# Minimum principles and the availability bound

A system in contact with surroundings of temperature $T_0$, pressure $P_0$ and chemical potential $\mu_0$ is governed by one function, the availability

$$A = U - T_0S + P_0V - \mu_0N. \tag{1}$$

Here $U$, $S$, $V$ and $N$ are the energy, entropy, volume and particle number of the system alone. Equilibrium minimises $A$, and the drop in $A$ limits the useful work. This page proves both statements by thermodynamics and again by counting microstates, the work bound in the second case for closed systems, and then applies them to a model of grey and white tin.

## Conventions and result

- $\Delta$ means final minus initial value, and $T_0>0$.
- $W$ is the useful work, counted positive when the system and its surroundings deliver it to a work store. The work $P_0\Delta V$ done in pushing back the surroundings is not part of $W$.
- A trial state is any state the system can take under its walls and constraints. Its potentials are formed with the values of the surroundings:

$$F=U-T_0S,\quad H=U+P_0V,\quad G=U-T_0S+P_0V,\quad \Omega=U-T_0S-\mu_0N.$$

When a state itself has the temperature, pressure or chemical potential that enters, these are the usual potentials. "Fixed $T$" below means that the surroundings hold $T_0$, and likewise for $P$ and $\mu$.

| Fixed | Condition on the states compared | $\Delta A$ becomes | Minimal at equilibrium |
|---|---|---|---|
| $T,V,N$ | $\Delta V=\Delta N=0$ | $\Delta F$ | $F$ |
| $S,P,N$ | $\Delta S=\Delta N=0$ | $\Delta H$ | $H$ |
| $T,P,N$ | $\Delta N=0$ | $\Delta G$ | $G$ |
| $T,V,\mu$ | $\Delta V=0$ | $\Delta\Omega$ | $\Omega$ |

The third column follows from (1) by striking out the terms that do not change. For a closed system, $\Delta N=0$, the work bound is

$$W\le-\Delta(U-T_0S+P_0V). \tag{2}$$

## Route 1: entropy of system plus reservoir

**Entropy of the reservoir.** Let the reservoir be $\lambda$ copies' worth of a homogeneous substance, so that its entropy is $\lambda\,s(u,v,n)$, where $u$, $v$, $n$ are its energy, volume and particle number divided by $\lambda$. Let it receive finite amounts $\Delta U_R$, $\Delta V_R$, $\Delta N_R$ and let $\lambda$ grow without limit. Then

$$\Delta S_R=\lim_{\lambda\to\infty}\lambda\left[s\!\left(u+\tfrac{\Delta U_R}{\lambda},\,v+\tfrac{\Delta V_R}{\lambda},\,n+\tfrac{\Delta N_R}{\lambda}\right)-s(u,v,n)\right].$$

The limit is a directional derivative of $s$. With $\partial s/\partial u=1/T_0$, $\partial s/\partial v=P_0/T_0$ and $\partial s/\partial n=-\mu_0/T_0$ it equals

$$\Delta S_R=\frac{\Delta U_R+P_0\,\Delta V_R-\mu_0\,\Delta N_R}{T_0}. \tag{3}$$

**Conservation.** System, reservoir and work store are isolated together. The store takes up energy $W$, but no entropy, volume or particles. Hence

$$\Delta U_R=-\Delta U-W,\qquad \Delta V_R=-\Delta V,\qquad \Delta N_R=-\Delta N.$$

Inserting these in (3) and adding $\Delta S$ gives the total entropy change

$$\Delta S_{\rm tot}=\Delta S-\frac{\Delta U+W+P_0\Delta V-\mu_0\Delta N}{T_0}=-\frac{\Delta A+W}{T_0}. \tag{4}$$

**Work bound.** The second law demands $\Delta S_{\rm tot}\ge0$ for the isolated whole. Since $T_0>0$, equation (4) yields

$$W\le-\Delta A. \tag{5}$$

For a closed system the term $\mu_0\Delta N$ vanishes and (5) is the bound (2). Equality holds when $\Delta S_{\rm tot}=0$, that is, for a reversible process. The derivation compares end states, so the system may have any temperature and pressure, or none, on the way.

**Minimum of $A$.** Now leave out the work store. Let a star mark the state of the system when it is in equilibrium with the reservoir. By the entropy maximum principle this state has the largest total entropy among all trial states with the same totals of energy, volume and particle number. Going from a trial state to the starred state therefore has $\Delta S_{\rm tot}\ge0$, and (4) with $W=0$ gives

$$A^*\le A_{\rm trial}. \tag{6}$$

For states in internal equilibrium $dU=T\,dS-P\,dV+\mu\,dN$, so that

$$dA=(T-T_0)\,dS-(P-P_0)\,dV+(\mu-\mu_0)\,dN .$$

At a minimum inside the allowed range, the coefficient of each freely exchanged quantity must vanish. The system then has the temperature, pressure or chemical potential of the reservoir with which it exchanges that quantity.

**The four potentials.** A rigid wall sets $\Delta V=0$ and a wall closed to particles sets $\Delta N=0$. The first, third and fourth rows of the table then turn (6) into the minimum principles for $F$, $G$ and $\Omega$.

The enthalpy needs one more step, because no wall fixes $S$. Let $S^*$ be the prescribed entropy, and choose $T_0$ such that the closed system in equilibrium at $T_0$ and $P_0$ has this entropy. Inequality (6) holds against all trial states, hence also against those with $S=S^*$. For these the term $T_0S$ is the same on both sides, and

$$H^*\le H_{\rm trial}\qquad(S=S^*,\ P_0,\ N\ \text{fixed}).$$

A spontaneous process at fixed $S$ and $P_0$ passes the heat $-\Delta U-P_0\Delta V=-\Delta H\ge0$ to the reservoir. Thermal insulation is a different condition: it makes this heat zero, so that $H$ stays constant while $S$ rises or stays constant.

## Route 2: an inequality between probabilities

This route starts from microstates and uses neither the second law nor the entropy maximum principle.

**The inequality.** Let $p_i$ and $q_i$ be two normalised distributions over the same countable set of states, with $q_i>0$ wherever $p_i>0$. From $\ln x\le x-1$ with $x=q_i/p_i$,

$$D(p\,|\,q)=\sum_i p_i\ln\frac{p_i}{q_i}\ \ge\sum_{p_i>0}(p_i-q_i)\ \ge\ 0, \tag{7}$$

and $D=0$ exactly when $p=q$.

**Minimum of $A$.** Microstate $i$ has energy $E_i$, volume $V_i$ (counted on a fixed grid of volumes) and particle number $N_i$. For any distribution $p$ the quantities $U$, $V$ and $N$ are averages, and the entropy is $S=-k_B\sum_ip_i\ln p_i$. Write $K_i=E_i+P_0V_i-\mu_0N_i$. Equilibrium with the surroundings is described by the Gibbs distribution

$$q_i=\frac{e^{-K_i/k_BT_0}}{Z},\qquad Z=\sum_i e^{-K_i/k_BT_0},$$

where the sum runs over the microstates that the walls permit and is taken to converge. Insert $\ln q_i=-K_i/k_BT_0-\ln Z$ in (7) and multiply by $k_BT_0$:

$$k_BT_0\,D(p\,|\,q)=\sum_ip_iK_i-T_0S[p]+k_BT_0\ln Z=A[p]+k_BT_0\ln Z .$$

For $p=q$ the left side vanishes, so $A[q]=-k_BT_0\ln Z$. Therefore

$$A[p]-A[q]=k_BT_0\,D(p\,|\,q)\ge0. \tag{8}$$

The equilibrium distribution minimises $A$, and it is the unique minimum.

**The four potentials.** The walls select the microstates:

- All $V_i=V$ and all $N_i=N$: (8) is the minimum principle for $F$.
- All $N_i=N$, volumes free: it is the principle for $G$.
- All $V_i=V$, particle numbers free: it is the principle for $\Omega$.
- All $N_i=N$, volumes free, and $T_0$ chosen so that $S[q]=S^*$: for every $p$ with $S[p]=S^*$ the entropy terms in (8) cancel, and $H[p]\ge H[q]$.

**Work bound.** Take a closed system with initial distribution $p_i$ and a heat bath with energies $\varepsilon_r$. The bath starts in the distribution $g_r=e^{-\varepsilon_r/k_BT_0}/Z_R$, independent of the system. The pressure $P_0$ is exerted by a load that stores the energy $P_0V$ and adds no microstates. An external drive, which may change the energy levels of the system, maps the joint microstates $(i,r)$ one-to-one onto each other.

Such a map moves the joint probabilities to new places without changing their values. The final joint distribution $P'_{ir}$ thus satisfies

$$\sum_{i,r}P'_{ir}\ln P'_{ir}=\sum_ip_i\ln p_i+\sum_rg_r\ln g_r .$$

Let $p'_i$ and $g'_r$ be the final distributions of system and bath, each obtained by summing $P'_{ir}$ over the other index. Apply (7) to $P'_{ir}$ and the product $p'_ig_r$:

$$0\le D(P'\,|\,p'g)=\sum_ip_i\ln p_i-\sum_ip'_i\ln p'_i+\sum_r(g_r-g'_r)\ln g_r .$$

The first two sums give $\Delta S/k_B$. In the last one $\ln g_r=-\varepsilon_r/k_BT_0-\ln Z_R$. The constant drops out, because $g$ and $g'$ are both normalised, and the rest is $\Delta U_R/k_BT_0$. Hence

$$\frac{\Delta S}{k_B}+\frac{\Delta U_R}{k_BT_0}=D(P'\,|\,p'g)\ge0,\qquad\text{so}\qquad \Delta U_R\ge-T_0\,\Delta S. \tag{9}$$

With no coupling energy between system and bath at the start and at the end, conservation of energy gives the mean useful work

$$W=-\Delta U-P_0\Delta V-\Delta U_R\le-\Delta(U-T_0S+P_0V),$$

which is the bound (2).

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Starting law | Second law and entropy maximum for the isolated whole | Gibbs distribution at equilibrium; one-to-one dynamics of microstates |
| Entropy | A state function, additive over system and reservoir, defined for each state compared | $-k_B\sum p\ln p$, defined for every distribution |
| Surroundings | Homogeneous reservoir in the limit of infinite size, with differentiable entropy | Bath of any size, initially in a Gibbs distribution and independent of the system |
| Energy | Additive over system, reservoir and store | Additive at the start and at the end |
| Mathematics | Existence of the equilibrium state | Countable microstates, convergent sums |
| Meaning of $W$ | Work in one process between given states | Work averaged over the distribution |

Both routes assume $T_0>0$. For the enthalpy, both also assume that some $T_0$ gives the prescribed entropy at equilibrium.

## Worked check: a model of grey and white tin

A tin contact on a chip is modelled as a mixture of two solid phases, grey (g) and white (w), without interface energy. All quantities are molar and refer to $P_0=$ 100 kPa. The parameters are assumed, and the results are those of the model:

- coexistence temperature $T_t=$ 286 K;
- enthalpy step $L=h_w-h_g=$ 2000 J/mol;
- heat capacity $c=$ 25 J/(mol K) for both phases;
- constant volumes $v_g=$ 20 cm³/mol and $v_w=$ 16 cm³/mol.

With the zero of enthalpy and entropy at grey tin at $T_t$,

$$h_g=c\,(T-T_t),\quad s_g=c\ln\frac{T}{T_t},\quad h_w=h_g+L,\quad s_w=s_g+\frac{L}{T_t}.$$

**$G$ at fixed $T,P,N$.** With a fraction $x$ of white tin at temperature $T_0$, the Gibbs energy is $g_g+x\,\Delta g$, where

$$\Delta g=L\left(1-\frac{T_0}{T_t}\right).$$

Below $T_t$ this is positive and the minimum lies at $x=0$, all grey. Above $T_t$ it lies at $x=1$, all white. At $T_0=$ 276 K, $\Delta g=$ 69.9 J/mol.

**Work bound.** Let white tin at $T_1=$ 296 K become grey tin at the temperature $T_0=$ 276 K of the surroundings. Equation (2) with $u=h-P_0v$ gives

$$W_{\max}=c\left(T_1-T_0-T_0\ln\frac{T_1}{T_0}\right)+L\left(1-\frac{T_0}{T_t}\right),$$

or 87.2 J/mol. A reversible path attains this value. Cool the white tin to $T_t$, transform it there and cool the grey tin to $T_0$, passing all released heat through reversible engines that reject heat at $T_0$. Heat released at $T$ yields the fraction $1-T_0/T$ as work, and the total is

$$\int_{T_0}^{T_1}c\left(1-\frac{T_0}{T}\right)dT+L\left(1-\frac{T_0}{T_t}\right)=W_{\max}.$$

The expansion also delivers $P_0(v_g-v_w)=$ 0.400 J/mol to the atmosphere, which $W$ does not include. If no useful work is drawn, (4) gives an entropy production of $W_{\max}/T_0=$ 0.316 J/(mol K).

**$H$ at fixed $S,P,N$.** Prescribe the entropy $s^*=L/2T_t$. A mixture with white fraction $x$ and uniform temperature $T$ meets it when

$$T(x)=T_t\exp\!\left[\frac{L}{cT_t}\left(\tfrac12-x\right)\right].$$

Its enthalpy $h(x)=c\,[T(x)-T_t]+xL$ has the derivatives

$$h'(x)=L\left[1-\frac{T(x)}{T_t}\right],\qquad h''(x)=\frac{L^2}{cT_t}\,\frac{T(x)}{T_t}>0 .$$

The minimum lies at $x=1/2$ and $T=T_t$: minimising $H$ finds the coexistence temperature. All-grey tin of the same entropy has a temperature of 329 K, and its enthalpy is higher by 73.3 J/mol.

The enthalpy rises on both sides of $x=1/2$, where the mixture is at the coexistence temperature. Plotted is $h(x)-h(1/2)$ from all-grey to all-white tin, with the entropy held at $s^*=L/2T_t$ and the pressure at $P_0=$ 100 kPa, for the model values of $L$, $c$ and $T_t$.

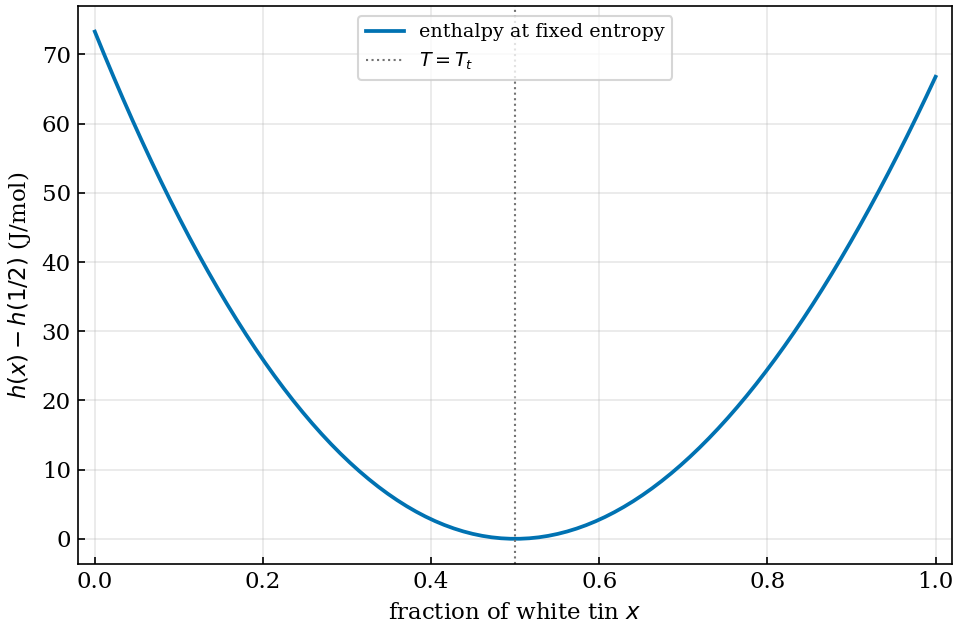

**$F$ and $\Omega$.** Let one tin atom occupy one of two surface sites whose energies differ by an assumed $e=$ 50 meV, at fixed $T,V,N$. If the upper site is taken with probability $x$,

$$F(x)=xe+k_BT_0\,[x\ln x+(1-x)\ln(1-x)] .$$

Setting $F'(x)=0$ gives

$$x^*=\frac{1}{1+e^{e/k_BT_0}},\qquad F^*=-k_BT_0\ln\!\left(1+e^{-e/k_BT_0}\right),$$

where the base of each power is Euler's number and $e$ in the exponent is the site energy. The second expression is $-k_BT_0\ln Z$, as (8) requires. At $T_0=$ 276 K the values are $x^*=$ 0.109 and $F^*=$ −2.74 meV.

For a single site that is empty or filled in exchange with a reservoir of atoms, $\Omega(x)$ is the same function, with $e$ now the energy of the filled site minus $\mu_0$. Its minimum gives the equilibrium occupation at fixed $T,V,\mu$.